How do I derive the spin polarisation of the current through a ferromagnetic tunnel barrier?

Take a junction made of Al, a thin layer of EuS and Au at 1 K. Both electrodes are nonmagnetic, so the electrons arrive at the barrier unpolarised. Inside the ferromagnetic insulator the conduction band edge is split by exchange, and the two spins see barrier heights φ − D/2 and φ + D/2, with D ≪ φ. I would like to get from the Schrödinger equation to the polarisation of the transmitted current for a barrier of thickness d. Why is the result a hyperbolic tangent, and what is the factor in its argument? The prefactor of the transmission also depends on spin, and electrons arrive at all angles, so under what conditions can those two things be dropped? And what comes out for a barrier a few lattice constants thick?

Answer

For a thick barrier (κd ≫ 1) with a small splitting (D ≪ φ) the polarisation is

P = tanh[κdD/(2φ)], with κ = √(2mφ)/ħ.

The hyperbolic tangent follows from the definition of P, and its argument is the difference of the two decay constants multiplied by the thickness. The prefactor and the oblique electrons together shift κd in this formula by a number of order one, which is calculated in section 6.

1. Premises and conventions

The coordinate z runs normal to the layers. Electrode 1 fills z < 0, the barrier fills 0 < z < d, and electrode 2 fills z > d. Energies E are measured from the equilibrium Fermi level. The elementary charge is e > 0, h = 2πħ, and T is the temperature.

(a) The electrons are independent and move in a parabolic band with the same mass m in all three regions. The interfaces are flat and there is no scattering, so the energy E and the wave vector q parallel to the layers are conserved.

(b) Both electrodes are nonmagnetic metals in the normal, non-superconducting state. Their band bottoms lie at −E₁ and −E₂ for either spin, and their Fermi wave numbers are kⱼ = √(2mEⱼ)/ħ, with j = 1, 2.

(c) The barrier is uniformly magnetised along one axis. The model contains no spin-orbit coupling, no spin-flip process and no action of a magnetic field on the orbital motion. The spin component σ along the magnetisation axis is therefore conserved, and the two spins carry current in parallel.

(d) The band edge in the barrier is flat and lies above the Fermi level by

φ↑ = φ − D/2 and φ↓ = φ + D/2.

The label ↑ denotes the spin with the lower barrier, so the full splitting D is positive. The decay constants belonging to these heights are κ_σ = √(2mφ_σ)/ħ, and κ = √(2mφ)/ħ belongs to the mean height.

(e) The current is taken to first order in the bias V. The temperature is set to zero in the Fermi functions until section 7, which finds the condition for doing so.

(f) The barrier is thick, κ_σd ≫ 1, and k₁ and k₂ are comparable to κ_σ or larger.

(g) The splitting is small: δ = D/(2φ) ≪ 1.

With j_σ the current density of spin σ and g_σ = j_σ/V its conductance per unit area, the transmitted polarisation is defined as

P = (j↑ − j↓)/(j↑ + j↓) = (g↑ − g↓)/(g↑ + g↓).   (1)

2. Transmission of one electron

By (a) and (c), a stationary state is a fixed spinor times a plane wave along the layers times a function ψ(z). The Schrödinger equation reduces to ψ″ = −pⱼ²ψ in electrode j and to ψ″ = K²ψ in the barrier, where

pⱼ² = kⱼ² + 2mE/ħ² − q²,
K² = κ_σ² − 2mE/ħ² + q².   (2)

We consider states for which p₁, p₂ and K are real and positive, so that the electron propagates in both metals and decays in the insulator. Since the mass is the same everywhere and the potential steps are finite, ψ and ψ′ are continuous at both interfaces.

For an electron incident from electrode 1, write

ψ = exp(ip₁z) + r exp(−ip₁z) for z < 0,
ψ = t exp[ip₂(z − d)] for z > d.

At z = d the wave has the value t and the slope ip₂t. The solution inside the barrier with this value and slope is

ψ = t [cosh K(z − d) + i(p₂/K) sinh K(z − d)].

Continuity of the value and of the slope at z = 0 then gives

1 + r = t [cosh Kd − i(p₂/K) sinh Kd],
ip₁(1 − r) = t [−K sinh Kd + ip₂ cosh Kd].

Divide the second equation by ip₁ and add it to the first. The reflection amplitude r drops out:

2 = t [(1 + p₂/p₁) cosh Kd + i(K/p₁ − p₂/K) sinh Kd].   (3)

A plane wave carries a probability flux equal to its squared amplitude times ħp/m. The transmission probability, which is the ratio of transmitted to incident flux, is therefore τ = (p₂/p₁)|t|². Take the squared modulus of (3), replace cosh² by 1 + sinh², and use the identity

K²(p₁ + p₂)² + (K² − p₁p₂)² = (K² + p₁²)(K² + p₂²) ≡ N.

The result is

τ = 4p₁p₂K² / [K²(p₁ + p₂)² + N sinh²Kd].   (4)

Adding the two lines of (2) shows that K² + pⱼ² = κ_σ² + kⱼ². Hence N = (κ_σ² + k₁²)(κ_σ² + k₂²) depends on the spin but not on E or q.

To separate the exponential from the prefactor, put w = exp(−2Kd), so that sinh²Kd = (1 − w)²/(4w). Then (4) becomes

τ = A w / [(1 − w)² + 4bw],   (5)

with A = 16p₁p₂K²/N and b = K²(p₁ + p₂)²/N. The identity that defines N shows that b lies between 0 and 1, so the denominator of (5) lies between (1 − w)² and (1 + w)². At the Fermi level K ≥ κ_σ. Replacing τ by A exp(−2Kd) therefore makes a relative error of at most about 2 exp(−2κ_σd), which is small by (f).

3. From transmission to conductance

Fix q and σ. The number of states per unit length moving towards the barrier in an interval dp₁ is dp₁/(2π), and each moves with the velocity (1/ħ)dE/dp₁. Their product, the incident flux, is dE/h. The velocity has cancelled the one-dimensional density of states, and the supply of electrons is the same for both spins.

There are d²q/(2π)² parallel wave vectors per unit area. Equation (4) is symmetric under exchange of the electrodes, so the same τ applies to electrons coming from either side. Let the bias raise the chemical potential of electrode 1 by eV, and count j_σ as e times the net electron flux from 1 to 2. With f the Fermi function,

j_σ = (e/h) ∫dE ∫d²q/(2π)² τ [f(E − eV) − f(E)].

The square bracket is already of first order in V, so the deformation of the barrier by the bias does not enter the linear response. Expanding the bracket gives the Landauer form

g_σ = ∫dE (−∂f/∂E) G_σ(E),
G_σ(E) = (e²/h) ∫d²q/(2π)² τ.   (6)

At zero temperature −∂f/∂E is a delta function at the Fermi level. Since τ does not depend on the direction of q, the angular integral gives 2π, and

g_σ = [e²/(2πh)] ∫ τ q dq.   (7)

Here τ is taken at E = 0, and q runs from zero to the smaller of k₁ and k₂, beyond which one electrode has no propagating state.

4. The integral over angles for a thick barrier

At E = 0 equation (2) gives K² = κ_σ² + q², so q dq = K dK. With τ = A exp(−2Kd), equation (7) turns into

g_σ = [e²/(2πh)] ∫ F(K) exp(−2Kd) dK,
F(K) = 16p₁p₂K³/N.   (8)

The lower limit is K = κ_σ, which is normal incidence. The exponential falls off within an interval 1/(2d) above that limit. By (f), this interval is short compared with both the range of integration and the scale on which F varies. Watson's lemma then applies: expand F about κ_σ and integrate term by term, with the upper limit moved to infinity. This gives

∫ F exp(−2Kd) dK = exp(−2κ_σd) [F(κ_σ)/(2d) + F′(κ_σ)/(4d²) + …].

Because K² + pⱼ² is constant, dpⱼ/dK = −K/pⱼ, and so

F′/F = 3/K − K/p₁² − K/p₂².

At the lower limit pⱼ = kⱼ. The conductance of one spin is therefore

g_σ = [e²/(4πhd)] B_σ C_σ exp(−2κ_σd),   (9)

where

B_σ = 16k₁k₂κ_σ³ / [(κ_σ² + k₁²)(κ_σ² + k₂²)],
C_σ = 1 + (3 − κ_σ²/k₁² − κ_σ²/k₂²)/(2κ_σd) + …,

and the omitted terms of C_σ are of order 1/(κ_σd)². The sum over angles has left the exponent at its value for normal incidence and has changed the prefactor.

5. The hyperbolic tangent and its argument

Define X = ½ ln(g↑/g↓), so that g↑/g↓ = exp(2X). Dividing the numerator and denominator of (1) by √(g↑g↓) gives

P = [exp(X) − exp(−X)]/[exp(X) + exp(−X)] = tanh X.   (10)

This holds for any two positive conductances. The properties of the barrier enter through X. On inserting (9), the common factor e²/(4πhd) cancels and three terms remain:

X = (κ↓ − κ↑)d − ½ ln(B↓/B↑) − ½ ln(C↓/C↑).   (11)

The factor 2 in the exponent of (9) has cancelled the ½ in the definition of X. The first term of (11) grows in proportion to d, the second is independent of d, and the third falls as 1/d. For a thick barrier the first term leads.

Now use (g). The barrier heights are φ(1 − δ) and φ(1 + δ), so

κ↑ = κ√(1 − δ), κ↓ = κ√(1 + δ).

The binomial series is √(1 ± δ) = 1 ± δ/2 − δ²/8 ± δ³/16 − …, and the even powers cancel in the difference:

κ↓ − κ↑ = κδ (1 + δ²/8 + …).   (12)

To first order each decay constant moves away from κ by κD/(4φ), in opposite directions, and their difference is κD/(2φ). The leading part of X is thus X₀ = κdδ, and (10) gives

P ≈ P₀ = tanh[κdD/(2φ)].   (13)

The polarisation is positive, which means that the spin with the lower barrier carries the larger current. Reversing the magnetisation exchanges the two barrier heights and so reverses the polarisation measured along a fixed axis. Neither E₁ nor E₂ appears in (13), so at this order P is set by the barrier alone.

The result can also be written P₀ = tanh(d/ℓ), with the filtering length

ℓ = 2φ/(κD) = (ħ/D)√(2φ/m).

For d ≪ ℓ the polarisation rises linearly as d/ℓ, and for d ≫ ℓ it approaches 1. Since κℓ = 1/δ is large, both regimes are compatible with κd ≫ 1. A small splitting can therefore give a polarisation close to 1, at a cost in conductance: the exponential factor belonging to the mean height is exp(−2κd) = exp(−4φX₀/D), so at fixed X₀ it falls steeply as D/φ is reduced.

6. What the prefactor and the oblique electrons add

The second and third terms of (11) are of first order in δ, like the first. The condition D ≪ φ therefore does not remove them, and they have to be compared with X₀ directly.

For the second term, the logarithmic derivative of B with respect to the decay constant, taken at κ, is

d ln B/d ln κ = 3 − 2κ²/(κ² + k₁²) − 2κ²/(κ² + k₂²).

The step in ln κ between the two spins is ln(κ↓/κ↑) = ½ ln[(1 + δ)/(1 − δ)], which is δ to first order. Using κ²/kⱼ² = φ/Eⱼ, we obtain

−½ ln(B↓/B↑) ≈ −c₀δ,
c₀ = 3/2 − φ/(φ + E₁) − φ/(φ + E₂).

Each of the two fractions lies between 0 and 1, so c₀ lies between −1/2 and 3/2.

Of the three powers of κ_σ in the numerator of B_σ, two come from the transmission prefactor A and one from the integral over angles. The oblique electrons thus contribute 1/2 to c₀. Their contribution lowers the polarisation because, for small q, exp(−2Kd) ≈ exp(−2κ_σd) exp(−q²d/κ_σ). The transmitted range of q² has the width κ_σ/d, and this is larger for the spin with the higher barrier.

For the third term, ln C ≈ (3/κ − κ/k₁² − κ/k₂²)/(2d). Its derivative with respect to κ is −(3 + φ/E₁ + φ/E₂)/(2κ²d). Multiplying by the step κδ and by −½ gives

−½ ln(C↓/C↑) ≈ c₁δ/(κd),
c₁ = (3 + φ/E₁ + φ/E₂)/4.

Collecting the three terms,

X = [D/(2φ)] [κd − c₀ + c₁/(κd) + …].   (14)

Changing the sign of D exchanges g↑ and g↓, so X is odd in δ, and the terms of higher order in the splitting begin at δ³. Equations (12) and (14) show that X differs from X₀ by the relative amounts −c₀/(κd) and δ²/8 at leading order. The first is small by premise (f) and the second by premise (g). If both Fermi energies exceed φ, then c₀ is larger than 1/2 and the prefactor reduces the polarisation.

These relative errors in X control the error in P whatever the size of X. From (10), dP/d ln X = X/cosh²X. Since cosh²X ≥ 1 + X² ≥ 2X, this derivative does not exceed 1/2, and integrating it between X₀ and X gives

|P − P₀| ≤ ½ |ln(X/X₀)|.   (15)

Equation (13) therefore does not require its argument κdD/(2φ) to be small. The ratio of the two currents, exp(2X), responds to the absolute error in X instead: the term c₀ multiplies it by exp(−c₀D/φ), a factor that does not approach 1 as the barrier is made thicker.

7. The conditions on temperature and bias

By (2), raising the energy by E lowers the effective barrier from φ_σ to φ_σ − E. To first order in E, the exponent −2κ_σd then increases by κ_σdE/φ_σ. To leading order in the thickness,

G_σ(E) = G_σ(0) exp(E/ε_σ), with ε_σ = φ_σ/(κ_σd).

The transmission changes little across the bias window if e|V| ≪ ε_σ, which is the condition for the linear response in (e). The smaller of the two energies is ε↑, since ε_σ is proportional to √φ_σ.

For the temperature, insert this G_σ(E) into (6) and put y = E/(k_BT) and θ_σ = k_BT/ε_σ, with k_B the Boltzmann constant. The barrier heights are held fixed at their values for the temperature considered. Then

g_σ(T)/g_σ(0) = ∫ exp(θ_σy) dy/[4 cosh²(y/2)] = πθ_σ/sin(πθ_σ).

The integral runs over all real y and converges for θ_σ < 1. The substitution v = exp(y) turns it into Euler's beta integral, equal to Γ(1 + θ_σ)Γ(1 − θ_σ), and the reflection formula gives the last form.

For small θ_σ the logarithm of this factor is π²θ_σ²/6, so X changes by (π²/12)(θ↑² − θ↓²). Now θ_σ² is proportional to 1/φ_σ. With θ = k_BTκd/φ, the difference θ↑² − θ↓² is θ²D/φ to first order in δ, and the thermal change of X is

ΔX = (π²/12) θ² D/φ.   (16)

Electrons that pass over the top of the barrier have an occupation of about exp(−φ_σ/k_BT) = exp(−κ_σd/θ_σ). For θ_σ ≪ 1 this is exponentially smaller than the tunnelling factor exp(−2κ_σd). The zero-temperature treatment thus requires k_BT ≪ φ/(κd).

Within the model (a) to (d), the range of validity of (13) is therefore: κd ≫ 1 with k₁ and k₂ comparable to κ or larger, D ≪ φ, and both e|V| and k_BT small compared with φ/(κd).

8. A sloping barrier

To allow for different barrier heights at the two interfaces, replace (d) by a mean height φ(z) that runs linearly from φ₁ at z = 0 to φ₂ at z = d. The splitting D stays uniform and is small compared with both φ₁ and φ₂. Suppose that the local decay constants vary slowly, |dκ_σ/dz| ≪ κ_σ². The WKB approximation then replaces κ_σd in the exponent by the integral of κ_σ(z) across the barrier.

Applying the first-order form of (12) at each z, the part of X that grows with the thickness becomes

X₀ = ∫ (κ↓ − κ↑) dz = [D√(2m)/(2ħ)] ∫ dz/√φ(z).

For the linear profile, dz = d·dφ/(φ₂ − φ₁), and the last integral equals 2d(√φ₂ − √φ₁)/(φ₂ − φ₁) = 2d/(√φ₁ + √φ₂). Hence

X₀ = √(2m) dD / [ħ(√φ₁ + √φ₂)].   (17)

This is the argument of (13) with φ replaced, in κ as well, by

φ_eff = (√φ₁ + √φ₂)²/4 = (φ₁ + φ₂)/2 − (√φ₂ − √φ₁)²/4.

The second form shows that φ_eff lies below the average height. At a fixed average height, a slope in either direction therefore raises the leading-order polarisation.

9. Numerical illustration: Al/EuS/Au at 1 K

The Curie temperature of EuS is 16.6 K (compiled value, arXiv:1003.2039). The junction is at 0.060 of that temperature, so the barrier is ferromagnetic, and we take it to be a single domain as in (c). Al is electrode 1 and Au is electrode 2, both taken to be in the normal state as in (b). The lattice constant of EuS is 5.97 Å (compiled room-temperature value, Sci. Rep.). Choose a thickness of 4 such lattice constants, d = 2.39 nm.

The remaining quantities are assumed parameters of the model: a mean barrier height φ = 1.5 eV, a splitting D = 0.3 eV, a mass m = 1 mₑ, with mₑ the free-electron mass, and Fermi energies E₁ = 10 eV and E₂ = 5 eV. The results below rest on them and are results of the model, not measured properties of an EuS junction.

These inputs give

κ = 6.27 nm⁻¹, κd = 15.0, δ = 0.100, ℓ = 1.59 nm.

The argument of (13) is X₀ = 1.50, and the polarisation of the flat barrier at leading order is

P₀ = 0.905.

The corrections of section 6 have c₀ = 1.14 and c₁ = 0.863. The relative correction to X from the transmission prefactor and the oblique electrons together has the size c₀/(κd) = 0.076, and that from the expansion of the square roots is smaller, δ²/8 = 0.00125. The factor exp(−2κ↑d), which bounds w in (5), is 4.5 × 10⁻¹³.

Integrating the full transmission (4) numerically in (7), with no expansion in thickness or splitting, gives g↑ = 8.02 S/m² and g↓ = 0.496 S/m². The successive levels of the calculation compare as follows.

Leading formula (13): X = 1.498, P = 0.905
Equation (14) with c₀: X = 1.384, P = 0.882
Equation (14) with c₀ and c₁: X = 1.390, P = 0.883
Numerical integral of (4) in (7): X = 1.392, P = 0.884

The leading formula lies above the integrated result by 0.021, within the bound of 0.037 set by (15), and the term c₀ accounts for most of the difference. The ratio of the two currents is 20.0 from the leading formula and 16.2 from the integral.

The thickness d is varied in the figure from 1 to 8 lattice constants, with φ = 1.5 eV, D = 0.3 eV and the other parameters of the flat barrier held fixed. The polarisation rises steeply up to about the filtering length ℓ, which is 2.7 lattice constants, and then saturates towards 1. The leading formula (13) lies above the numerical integral of (4) throughout, most visibly for the thinnest barrier, where κd is only 3.7, and the term c₀ removes most of the gap.

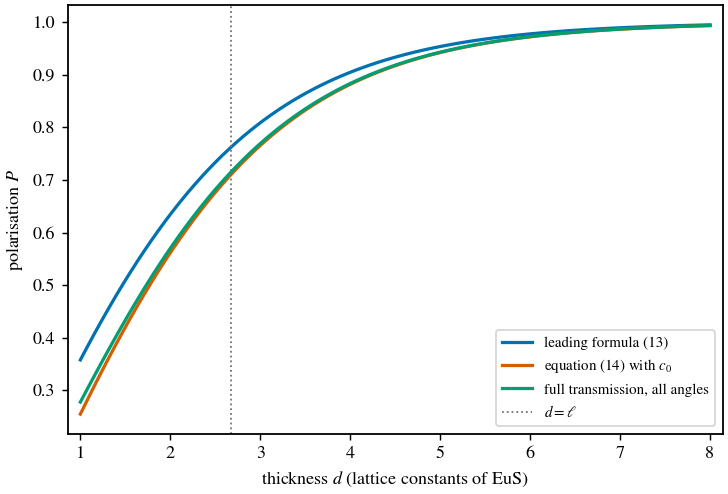

The energy scale for the bias is ε↑ = 95.0 meV. At 1 K the thermal parameter is θ = 8.6 × 10⁻⁴, and (16) changes X by 1.2 × 10⁻⁷, less than any of the corrections to X just listed.

For the slope, take the work functions 4.31 eV for Al(100) (compiled value, Tran 2019) and 5.33 eV for Au(111) (compiled value, Patra 2017). Assume that the barrier height at each interface is the work function of the metal minus one common electron affinity of the insulator, and keep the average height at the assumed φ. Then φ₂ − φ₁ = 1.02 eV, so φ₁ = 0.99 eV and φ₂ = 2.01 eV. The ratio |dκ_σ/dz|/κ_σ² is largest for the ↑ spin at the Al interface, where it is 0.054. Equation (17) gives φ_eff = 1.46 eV and X₀ = 1.52, which raises the leading-order polarisation from 0.905 to 0.909.

For the flat model barrier at 1 K, the formula P = tanh[κdD/(2φ)] thus gives a polarisation of 90.5 %, against 88.4 % from the full transmission summed over all angles.